# Appendix: Berry-curvature splitting of excitons with opposite angular momentum

The problems below treat an electron and a hole in one valley of a two-band layer, for a single spin species and zero total momentum. Electron–hole exchange and coupling between valleys are left out. The valley index is $\tau=\pm1$. The relative coordinate $\mathbf r$ points from the hole to the electron, $V(r)$ is the attractive interaction energy, and $\mathbf k\times\mathbf k'$ stands for the component $k_xk_y'-k_yk_x'$. Fourier transforms follow

$$V(\mathbf r)=\int\frac{d^2q}{(2\pi)^2}\,V_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r},\qquad \varphi(\mathbf r)=\int\frac{d^2k}{(2\pi)^2}\,\varphi_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r}.$$

## Problem 1: Mass and curvature of the Dirac pair

The bands follow from

$$H_\tau=\hbar v(\tau k_x\sigma_x+k_y\sigma_y)+\frac{\Delta}{2}\sigma_z .$$

Find the reduced mass $\mu$ of the pair and the Berry curvatures of both bands at $k=0$.

**Solution.** Squaring $H_\tau$ gives the band energies $\pm\sqrt{\Delta^2/4+\hbar^2v^2k^2}$. The pair energy is their difference,

$$E_c-E_v=\Delta+\frac{2\hbar^2v^2k^2}{\Delta}+O(k^4).$$

Equating the quadratic term to $\hbar^2k^2/2\mu$ yields

$$\mu=\frac{\Delta}{4v^2}.$$

Let $\lambda=\hbar v/\Delta$ and $k_\pm=k_x\pm ik_y$. For $\tau=+1$, the normalised eigenvectors to second order in $\lambda k$ are

$$|c\mathbf k\rangle=\begin{pmatrix}1-\lambda^2k^2/2\\ \lambda k_+\end{pmatrix},\qquad
|v\mathbf k\rangle=\begin{pmatrix}-\lambda k_-\\ 1-\lambda^2k^2/2\end{pmatrix}.$$

This choice of phases is smooth at $k=0$, and it fixes the meaning of the envelope's angular momentum in all that follows.

With the connection $\mathbf A=i\langle u|\nabla_{\mathbf k}u\rangle$, the curvature is

$$\partial_{k_x}A_y-\partial_{k_y}A_x=i\left(\langle\partial_{k_x}u|\partial_{k_y}u\rangle-\langle\partial_{k_y}u|\partial_{k_x}u\rangle\right).$$

At $k=0$ the conduction band has $\partial_{k_x}u=(0,\lambda)$ and $\partial_{k_y}u=(0,i\lambda)$, so its curvature is $-2\lambda^2$. The valence band has $(-\lambda,0)$ and $(i\lambda,0)$, which gives $+2\lambda^2$.

For $\tau=-1$ the sign of $k_x$ is reversed in the Hamiltonian, and both curvatures change sign. Hence

$$\Omega_v-\Omega_c=\tau\,\Omega,\qquad \Omega=\frac{4\hbar^2v^2}{\Delta^2}=\frac{\hbar^2}{\mu\Delta}.$$

The positive quantity $\Omega$ is the curvature of the pair: each band contributes half of it.

## Problem 2: Bloch overlaps in the Wannier equation

The pair amplitude $\varphi_{\mathbf k}$ obeys

$$(E_c-E_v)\varphi_{\mathbf k}+\int\frac{d^2k'}{(2\pi)^2}\,V_{\mathbf k-\mathbf k'}\,\langle c\mathbf k|c\mathbf k'\rangle\langle v\mathbf k'|v\mathbf k\rangle\,\varphi_{\mathbf k'}=E\varphi_{\mathbf k}.$$

Expand the product of overlaps to second order in the wave vectors.

**Solution.** Take $\tau=+1$ first. The conduction overlap is

$$\langle c\mathbf k|c\mathbf k'\rangle=1-\frac{\lambda^2}{2}(k^2+k'^2)+\lambda^2k_-k'_+ .$$

The last product separates into

$$k_-k'_+=\mathbf k\cdot\mathbf k'+i\,\mathbf k\times\mathbf k'.$$

The scalar part combines with the squares, and the overlap becomes

$$\langle c\mathbf k|c\mathbf k'\rangle=1-\frac{\lambda^2}{2}|\mathbf k-\mathbf k'|^2+i\lambda^2\,\mathbf k\times\mathbf k'.$$

In the valence overlap $\langle v\mathbf k'|v\mathbf k\rangle$, the first components contribute $(-\lambda k'_+)(-\lambda k_-)$. This is the same product, so the two overlaps are equal to this order. The valence curvature has the opposite sign, but $\mathbf k$ and $\mathbf k'$ also stand in the opposite order, and the two phases add.

For $\tau=-1$, reversing the $x$ components leaves $|\mathbf k-\mathbf k'|^2$ unchanged and reverses $\mathbf k\times\mathbf k'$. In terms of the pair curvature, the result for both valleys is

$$\langle c\mathbf k|c\mathbf k'\rangle\langle v\mathbf k'|v\mathbf k\rangle
=1-\frac{\Omega}{4}|\mathbf k-\mathbf k'|^2+\frac{i\tau\Omega}{2}\,\mathbf k\times\mathbf k'.$$

## Problem 3: The correction in real space

Turn the two correction terms of Problem 2 into operators acting on $\varphi(\mathbf r)$ for a central potential.

**Solution.** Write $\mathbf q=\mathbf k-\mathbf k'$. Under the stated Fourier convention, $-q^2V_{\mathbf q}$ is the transform of $\nabla^2V$. The first correction is therefore the Darwin term

$$H_D=\frac{\Omega}{4}\nabla^2V.$$

For the second, $\mathbf k'\times\mathbf k'=0$ allows the replacement

$$\mathbf k\times\mathbf k'=\mathbf q\times\mathbf k'.$$

The factor $i\mathbf qV_{\mathbf q}$ is the transform of $\nabla V$, and $\mathbf k'$ acting on $\varphi_{\mathbf k'}$ is the transform of $-i\nabla\varphi$. The convolution over $\mathbf k'$ becomes a product in real space:

$$H_B=\frac{\tau\Omega}{2}\left[\nabla V\times(-i\nabla)\right]_z .$$

For a central potential $\nabla V=(\mathbf r/r)\,dV/dr$, and $\mathbf r\times(-i\hbar\nabla)$ has the $z$ component $L_z$. Thus

$$H_B=\frac{\tau\Omega}{2\hbar}\,\frac1r\frac{dV}{dr}\,L_z .$$

Together with the parabolic pair energy, the Wannier equation has the Hamiltonian

$$H=\Delta-\frac{\hbar^2\nabla^2}{2\mu}+V+H_D+H_B .$$

The quartic part of the pair energy, omitted here, depends on $k^2$ alone.

## Problem 4: The splitting

Let $\varphi(\mathbf r)=R(r)e^{im\theta}$ be a bound state of the parabolic problem with $m\neq0$. Find the energy difference between $+|m|$ and $-|m|$ to first order in $\Omega$.

**Solution.** Without the corrections, the radial equation contains $m^2$, so the states $\pm|m|$ share one radial function and one energy. All corrections commute with $L_z$. They do not mix different $m$, and within one $m$ the bound radial levels are nondegenerate. First-order perturbation theory then applies to each $m$ separately.

The Darwin term and the quartic part of the pair energy have equal expectation values for $m$ and $-m$. They shift both levels together. The curvature term contributes

$$\langle H_B\rangle=\frac{\tau\Omega m}{2}\left\langle\frac1r\frac{dV}{dr}\right\rangle .$$

Subtracting the two levels gives

$$\boxed{\;\delta_\tau=E_{+|m|}-E_{-|m|}=\tau\,|m|\,\Omega\left\langle\frac1r\frac{dV}{dr}\right\rangle\;}$$

For an attraction that weakens steadily with distance, $dV/dr>0$. In the valley $\tau=+1$ the state $+|m|$ then lies higher, and in the valley $\tau=-1$ it lies lower. The two valleys have the same set of energies, with the labels $\pm|m|$ exchanged. For the $2p_\pm$ pair $|m|=1$; for the $3d_\pm$ pair $|m|=2$.

## Problem 5: Closed form for the Coulomb potential

Evaluate the splitting for $V=-C/r$ in the nodeless states with $|m|=l\geq1$. These include $2p$ for $l=1$ and $3d$ for $l=2$.

**Solution.** Try $R=r^le^{-\beta r}$. Differentiation gives

$$-R''-\frac{R'}r+\frac{l^2R}{r^2}=\left[-\beta^2+\frac{(2l+1)\beta}{r}\right]R .$$

The $1/r$ terms of the radial equation cancel if

$$\beta=\frac{2\mu C}{(2l+1)\hbar^2},$$

and the binding energy is $E_b=\hbar^2\beta^2/2\mu$.

The force term is $(1/r)\,dV/dr=C/r^3$. In two dimensions the radial weight is $r\,dr$, so

$$\left\langle\frac1{r^3}\right\rangle=\frac{\int_0^\infty r^{2l-2}e^{-2\beta r}dr}{\int_0^\infty r^{2l+1}e^{-2\beta r}dr}
=\frac{(2\beta)^3}{(2l+1)(2l)(2l-1)} .$$

Insert this into the splitting for $\tau=+1$:

$$\delta=\frac{4\Omega C\beta^3}{(2l+1)(2l-1)} .$$

The condition on $\beta$ gives $C/(2l+1)=\hbar^2\beta/2\mu$. With $\Omega=\hbar^2/(\mu\Delta)$ the splitting becomes

$$\delta=\frac{2\hbar^4\beta^4}{(2l-1)\mu^2\Delta}=\frac{8E_b^2}{(2l-1)\Delta}.$$

For $2p$ this is $8E_b^2/\Delta$, and for $3d$ it is $8E_b^2/3\Delta$, each with its own binding energy. Since $E_b\propto(2l+1)^{-2}$, the ratio of the $2p$ to the $3d$ splitting is $3(5/3)^4$, or 23.1.

## Problem 6: A polarisable layer

Model the layer as a thin polarisable sheet of screening length $r_0$ in surroundings of relative permittivity $\kappa$, with

$$V_{\mathbf q}=-\frac{e^2}{2\varepsilon_0q(\kappa+r_0q)} .$$

Find the energy and the force average for the $3d$ trial function $R=r^2e^{-\beta r}$.

**Solution.** Define $C=e^2/(4\pi\varepsilon_0\kappa)$ and $\rho=r_0/\kappa$. The angular integral of the Fourier transform leaves

$$V(r)=-\frac C\rho\int_0^\infty\frac{J_0(qr)}{q+1/\rho}\,dq .$$

Write the denominator as $\int_0^\infty e^{-(q+1/\rho)s}ds$ and use

$$\int_0^\infty J_0(qr)e^{-qs}dq=\frac1{\sqrt{r^2+s^2}} .$$

With $s=r\sinh y$, the potential is a sum of exponentials:

$$V(r)=-\frac C\rho\int_0^\infty e^{-(r/\rho)\sinh y}\,dy .$$

Its derivative is positive, as Problem 4 requires for the stated level order.

Let $u=2\beta\rho$ and $w=1/(1+\sinh y/u)$. The normalised radial density is proportional to $r^5e^{-2\beta r}$, which gives

$$\left\langle e^{-(r/\rho)\sinh y}\right\rangle=w^6,\qquad
\left\langle \frac{e^{-(r/\rho)\sinh y}}r\right\rangle=\frac{2\beta}{5}w^5 .$$

The change of variable from $y$ to $w$ has

$$dy=-\frac{u\,dw}{w\,s(w)},\qquad s(w)=\sqrt{w^2+u^2(1-w)^2} .$$

The potential and force averages follow as

$$\langle V\rangle=-\frac{C}{\rho}\,uA(u),\qquad A(u)=\int_0^1\frac{w^5}{s(w)}dw,$$

$$\left\langle\frac1r\frac{dV}{dr}\right\rangle=\frac{C}{\rho^3}\frac{u^3}{5}B(u),\qquad
B(u)=\int_0^1\frac{(1-w)w^3}{s(w)}dw .$$

The differential identity of Problem 5 and $\langle1/r\rangle=2\beta/5$ give the kinetic energy $\hbar^2\beta^2/2\mu$. Measured from $\Delta$, the total energy is

$$E(u)=\frac C\rho\left[\frac{gu^2}{4}-uA(u)\right],\qquad g=\frac{\hbar^2}{2\mu C\rho} .$$

Setting the derivative to zero yields

$$\frac{gu}{2}=\int_0^1\frac{w^7}{s(w)^3}\,dw .$$

The left side rises with $u$ and the right side falls, so there is one solution, and it is the minimum. By the variational principle within the sector $|m|=2$, $E(u)$ is an upper bound to the lowest energy of that sector.

As $u\to0$, $A\to1/5$ and $B\to1/12$. The force average then returns to the Coulomb value $C(2\beta)^3/(5\cdot4\cdot3)$ of Problem 5.

## Problem 7: The $3d_\pm$ states of a WS$_2$ model layer

Apply the result to a single layer whose in-plane lattice constant is the compiled value for 2H-WS$_2$, $a=$ 3.153 Å at 300 K (arXiv:1605.07067). Set $\hbar v=at$. The assumed model parameters are a hopping energy $t=$ 1.4 eV, a gap $\Delta=$ 2 eV, surroundings with $\kappa=$ 4, and a screening length $r_0=$ 4 nm.

**Solution.** The Dirac parameters come first. The product $at$ gives $\hbar v=$ 4.41 eV Å. Problem 1 then gives a reduced mass of 0.196 electron masses and a pair curvature $\Omega=$ 19.5 Å$^2$.

For the interaction, $\rho=$ 1.00 nm and $g=$ 0.541. The stationarity condition of Problem 6 has the solution $u=$ 0.688. The resulting values are:

| Quantity for the $3d$ trial state | Value |
|---|---|
| $A(u)$ | 0.195 |
| $B(u)$ | 0.0702 |
| Binding energy $-E(u)$ | 25.2 meV |
| $\langle(1/r)\,dV/dr\rangle$ | 1.65 meV/nm$^2$ |

Since $|m|=2$, the splitting in the valley $\tau=+1$ is

$$\delta_+=2\,\Omega\left\langle\frac1r\frac{dV}{dr}\right\rangle,$$

which amounts to **0.643 meV**, with $3d_+$ above $3d_-$. In the valley $\tau=-1$ the splitting has the same magnitude, with $3d_-$ above $3d_+$.

Two checks follow from the formulas above. The first concerns the expansion in wave vector. The trial state has $\langle k^2\rangle=\beta^2$, so the mean of $\lambda^2k^2$ is $\Omega\beta^2/4=$ 0.00577, below one hundredth.

The second concerns the trial function. Keep $\beta$ fixed and enlarge the space to $f_j=x^{2+j}e^{-x/2}$ with $x=2\beta r$ and $j=0,1,2$. Let $n=i+j$, and let $A_n$ and $B_n$ be the integrals $A$ and $B$ with an extra factor $w^n$ in the integrand. With the measure $x\,dx$, the overlap, kinetic, potential and force matrices are

$$S_{ij}=\Gamma(n+6),\qquad P_{ij}=\Gamma(n+6)A_n,\qquad D_{ij}=\Gamma(n+5)B_n,$$

$$T_{ij}=\left(j+\tfrac52\right)\Gamma(n+5)-\tfrac14\Gamma(n+6)-j(j+4)\Gamma(n+4).$$

In units of $C/\rho$, and without the Darwin term, the Hamiltonians for $m=\pm2$ at $\tau=+1$ are

$$H_\pm=gu^2T-uP\pm\frac{\Omega}{\rho^2}u^3D .$$

The difference between their lowest generalised eigenvalues is 0.631 meV, which agrees with the one-function result to within a tenth.

For comparison, an unscreened sheet with $r_0=0$ and the same $\kappa$, $\mu$ and $\Delta$ has a $3d$ binding energy of 26.6 meV. The closed form $8E_b^2/3\Delta$ then gives 0.944 meV. In this model, the polarisability of the sheet therefore reduces the splitting of the $3d_\pm$ states.

How does the $3d_\pm$ splitting change with the screening length of the sheet? The figure shows the one-function result for $\delta_+$ against $r_0$, with $\kappa=$ 4, $\Delta=$ 2 eV and $\hbar v=$ 4.41 eV Å held fixed; the horizontal line is the closed form for the unscreened sheet, and the vertical line marks the model layer. The splitting lies below the unscreened value and falls steadily as $r_0$ grows.

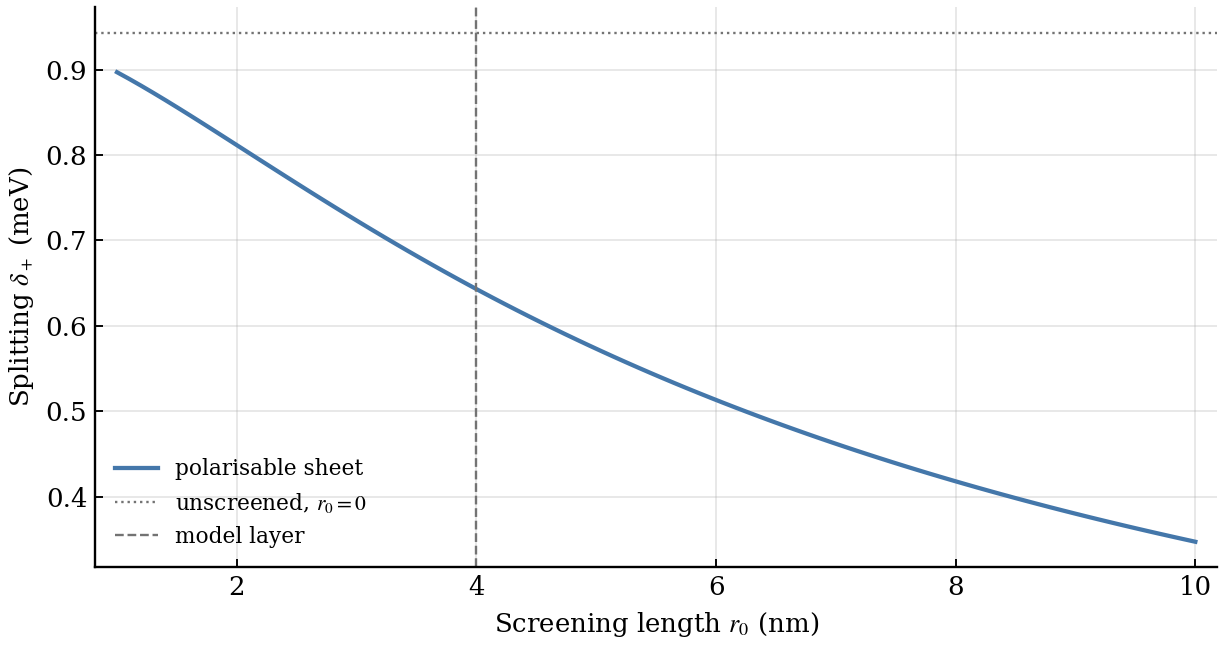

